Electron polarons from a reciprocal-space pair of equations

Conventions. I use a periodic supercell of N unit cells at positions R_p, with k and q on the same mesh of N points. Wavevectors are folded back into the mesh by reciprocal lattice vectors, and Bloch functions ψ_nk are normalised over the supercell. Ion κ has mass M_κ, and α labels a Cartesian direction. C is the matrix of second derivatives of the neutral crystal's energy at equilibrium. Phonon frequencies ω_qν and orthonormal eigenvectors e_κα,ν(q) satisfy

Σ_κ'α'p' C_καp,κ'α'p' e_κ'α',ν(q) exp(iq·R_p')/√M_κ' = √M_κ ω_qν² e_κα,ν(q) exp(iq·R_p).

I fix the phases by e_ν(−q) = e_ν(q)*. Uniform translations are left out of all sums, and every other frequency is taken as positive. Band energies ε_nk are counted from the conduction-band minimum, and n runs over conduction bands.

Premises. One electron with wavefunction ψ is added to the neutral crystal. The ions are classical and at rest. The lattice energy is harmonic in the displacements Δτ, and the electron's potential V is linear in them:

E = ⟨ψ|H₀|ψ⟩ + Σ_καp Δτ_καp ⟨ψ|∂V/∂τ_καp|ψ⟩ + ½ Σ C Δτ Δτ.

H₀ is the one-electron Hamiltonian of the undistorted crystal. E contains no Coulomb or exchange-correlation energy of the density |ψ|² with itself, and in this sense it is free of self-interaction.

Problem 1. The lattice energy

I write the displacements with dimensionless amplitudes B_qν:

Δτ_καp = −(2/N) Σ_qν B*_qν (ħ/2M_κω_qν)^½ e_κα,ν(q) exp(iq·R_p).   (1)

Which condition makes them real, and what is the elastic energy?

Solution. Complex conjugation of the term at q gives B_qν e_ν(−q) exp(−iq·R_p) times the same real prefactor. This must be the term at −q, so the condition is B_−qν = B*_qν.

Next I apply C to (1). By the eigenvalue equation each term acquires the factor M_κω_qν². I multiply by Δτ_καp, written as its own complex conjugate, and sum over ions. The sum over cells gives N when the two wavevectors agree and zero otherwise, and orthonormality leaves equal mode labels:

U = ½ (4/N²) N Σ_qν |B_qν|² (ħ/2ω_qν) ω_qν² = (1/N) Σ_qν ħω_qν |B_qν|².   (2)

Problem 2. The electron's energy in the distorted lattice

Expand ψ = N^(−½) Σ_nk A_nk ψ_nk and express E through A and B.

Solution. Normalisation of ψ requires (1/N) Σ_nk |A_nk|² = 1. The undistorted crystal contributes the band term

K = (1/N) Σ_nk ε_nk |A_nk|².

For the coupling I define the potential change belonging to one mode,

Δ_qνV = Σ_καp (ħ/2M_κω_qν)^½ e_κα,ν(q) exp(iq·R_p) ∂V/∂τ_καp.

A lattice translation by R multiplies it by exp(iq·R). Its matrix elements therefore vanish unless the final wavevector is k+q, and I call the remaining ones

g_mnν(k,q) = ⟨ψ_m,k+q|Δ_qνV|ψ_nk⟩.

By (1) the full potential change is −(2/N) Σ_qν B*_qν Δ_qνV. With the abbreviation

S_qν = (1/N) Σ_mnk A*_m,k+q g_mnν(k,q) A_nk

the energy becomes

E = K − (2/N) Σ_qν B*_qν S_qν + (1/N) Σ_qν ħω_qν |B_qν|².   (3)

The phase convention makes Δ_−qνV the Hermitian conjugate of Δ_qνV. Hence g_nmν(k+q,−q) = g*_mnν(k,q). Relabelling the sum in S then gives S_−qν = S*_qν. The terms at q and −q in the coupling energy are complex conjugates, so (3) is real.

Problem 3. The polaron equations

Minimise (3) over B and A, with ψ kept normalised.

Solution. First I hold A fixed. Because the coupling sum is real, I may replace 2B*S by B*S + BS* and complete the square:

E = K + (1/N) Σ_qν ħω_qν |B_qν − S_qν/ħω_qν|² − (1/N) Σ_qν |S_qν|²/ħω_qν.

The minimum lies at B = S/ħω:

B_qν = (1/N) Σ_mnk A*_m,k+q [g_mnν(k,q)/ħω_qν] A_nk.   (4)

It obeys B_−qν = B*_qν, since S does and ω_−qν = ω_qν. The displacements are therefore real, as required.

Now I vary A. At the minimum over B, a small change of B does not alter E to first order, so I may hold B fixed. The coupling term equals its own complex conjugate, which I write out as

−(2/N²) Σ B_qν A*_nk g*_mnν(k,q) A_m,k+q.

Together with K this is a Hermitian form in A. I subtract ε[(1/N) Σ|A_nk|² − 1], where ε is the Lagrange multiplier, and set the derivative with respect to A*_nk to zero. After multiplication by N,

(2/N) Σ_qmν B_qν g*_mnν(k,q) A_m,k+q = (ε_nk − ε) A_nk.   (5)

Equations (4) and (5) are the polaron equations, and (1) turns their solution into displacements. They have to be solved together: A fixes B, and B enters the eigenvalue problem for A. Every minimum solves them. A given solution is a stationary point, and its energy has to be compared with that of other solutions.

Problem 4. Eigenvalue and total energy

How is ε related to E at a solution?

Solution. I multiply (5) by A*_nk/N and sum over n and k. The left side becomes (2/N) Σ B_qν S*_qν. By (4), S = ħωB, so this is 2U with U from (2). The right side is K − ε. Thus

ε = K − 2U.

The same substitution in (3) gives

E = K − 2U + U = K − U = ε + U.   (6)

The eigenvalue lies below the total energy by the elastic energy. The reference with E = 0 is an electron at the band minimum of the undistorted crystal. A solution lies below this reference when U exceeds K.

Problem 5. Two limiting solutions

From here on I use a one-dimensional model crystal with lattice constant a. It has one band and one vibration of constant frequency ω > 0, in which one ion of mass M per cell moves along the chain with e = 1. The coupling g is real, positive and independent of k and q. I set P = g²/ħω and ℓ = (ħ/2Mω)^½. Find (a) the polaron for a flat band, ε_k = 0, and (b) the extended solution for a band with its minimum at k = 0.

Solution. (a) I try an electron confined to the cell at R₀, which means A_k = exp(−ikR₀). Equation (4) gives

B_q = (g/ħω) exp(iqR₀).

In (5) the phases combine to exp(−ikR₀), and the left side is 2P A_k. The equation holds with ε = −2P. Since U = P, (6) gives E = −P. In (1) the sum of exp[iq(R_p − R₀)] over q is N at R_p = R₀ and zero elsewhere. The displacement is −2ℓg/ħω in the occupied cell and zero in every other cell. This also checks the complex conjugate in (1), because B in its place would put the distortion at −R₀.

(b) With A_k = √N at k = 0 and zero elsewhere, (4) gives B_q = g/ħω at q = 0 and zero elsewhere. The left side of (5) is then (2P/N) A_k, so the equation holds with ε = −2P/N. Here K = 0 and U = P/N, hence E = −P/N. This tends to zero as N grows.

Problem 6. Bandwidth against coupling in two cells

Take two unit cells, so that k and q are 0 or π/a, with ε_0 = 0 and ε_π/a = W > 0. When does the electron localise?

Solution. Normalisation allows A_0 = √N cos θ and A_π/a = √N sin θ, where θ lies between 0 and a right angle. Any relative phase φ between them would multiply B_π/a by cos φ. It would leave K and B_0 unchanged and could not lower E = K − U, so I set φ = 0. From (4),

B_0 = g/ħω,   B_π/a = (g/ħω) sin 2θ.

With x = cos 2θ the energy is

E = W sin²θ − (P/2)(1 + sin²2θ) = W(1 − x)/2 − P(2 − x²)/2.

This is a parabola in x that opens upwards, with its vertex at x = W/2P. For W < 2P the vertex lies inside the allowed range and is the minimum. For W ≥ 2P the minimum is at x = 1, the extended state with E = −P/2.

The lowest point of the curve moves towards x = 1 as the bandwidth grows, as the plot of E/P against x shows for four fixed ratios W/P. For W = P/2 and W = P it lies inside the range, below the extended state at x = 1, where all four curves meet. For W = 2P and W = 3P the energy falls all the way to x = 1, and no localised minimum is left.

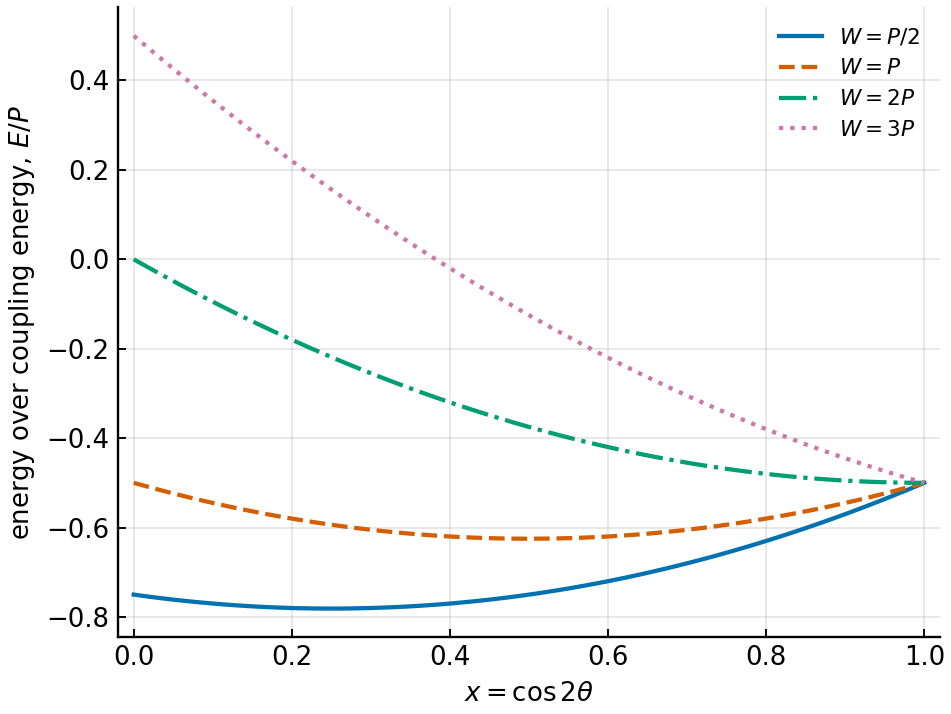

On the localised branch (5) reads

P(1 + 2 sin²θ) = −ε   at k = 0,
P(1 + 2 cos²θ) = W − ε   at k = π/a.

Their difference is 2P cos 2θ = W, in agreement with the vertex, and ε = −2P + W/2. The energy relative to the extended state is

E_loc − E_ext = −(P − W/2)²/(2P).

The gain vanishes at W = 2P. As W goes to zero, E_loc goes to −P, the flat-band result of Problem 5.

The occupations of the two cells are n_p = ½[1 + (−1)^p sin 2θ]. Equation (1) gives Δτ_p = −2ℓ(g/ħω) n_p, so each ion moves in proportion to the electron density in its cell.

Problem 7. An electron polaron in a model gate oxide

An excess electron in a model gate oxide moves along one chain of cations. The assumed parameters are a cation spacing a = 0.35 nm, an effective mass m of 0.5 electron masses, a phonon energy ħω = 40 meV and a coupling g = 190 meV. The moving ion has mass M = 16 amu. The band is ε_k = ħ²k²/2m. I take N to infinity and let this band and the constant coupling extend over all k and q. Find a localised solution, its energy and its distortion.

Solution. Sums become integrals, (1/N) Σ_k → (a/2π) ∫dk. I introduce the envelope

f(x) = (√a/2π) ∫ A_k exp(ikx) dk,   with ∫|f|² dx = 1.

I look for a real f. Equation (4) becomes

B_q = (g/ħω) ∫ f(x)² exp(iqx) dx.

I insert this in (5), multiply by (√a/2π) exp(ikx) and integrate over k. The convolution turns into a product:

−(ħ²/2m) f″ − 2P a f³ = ε f.   (7)

The electron is attracted to the distortion made by its own density. I try f = (κ/2)^½ sech κx, which is normalised. It satisfies f″ = κ²f − 2κ² sech²(κx) f. The constant terms and the sech² terms in (7) must match separately:

ε = −ħ²κ²/2m,   κ = mPa/ħ².

Back in reciprocal space the solution is

A_k = π(2κa)^(−½) sech(πk/2κ),
B_q = (g/ħω) (πq/2κ)/sinh(πq/2κ).

The elastic energy follows from (2):

U = (a/2π) ∫ ħω B_q² dq = Pκa/3 = ħ²κ²/3m.

By (6) the total energy is

E = ε + U = −ħ²κ²/6m = −mP²a²/6ħ².

This is one third of the eigenvalue. It lies below zero, the energy of the extended solution in the limit of large N, for any nonzero coupling in this model. Equation (1) gives the distortion

Δτ_p = −ℓ (g/ħω) κa sech²(κR_p).

Numbers for the assumed parameters:

P = 0.902 eV
κa = 0.725
full width of the density f² at half maximum: 0.850 nm
eigenvalue ε = −327 meV
elastic energy U = 218 meV
total energy E = −109 meV
displacement of the ion at the centre, R_p = 0: −0.197 Å

I can also ask how much of this solution lies beyond the Brillouin zone of the chain, |k| > π/a. The fraction of the electron's norm there is 1 − tanh(π²/2κa) = 2.5 × 10⁻⁶. At the zone edge B_q has fallen to a fraction 0.015 of its value at q = 0.

In this model the excess electron therefore lowers its energy by 109 meV when it localises. The lattice pays 218 meV for the distortion, and the band term costs K = E + U = 109 meV. The distortion lowers the electron's potential energy by 2U = 436 meV, which covers both costs and leaves the gain.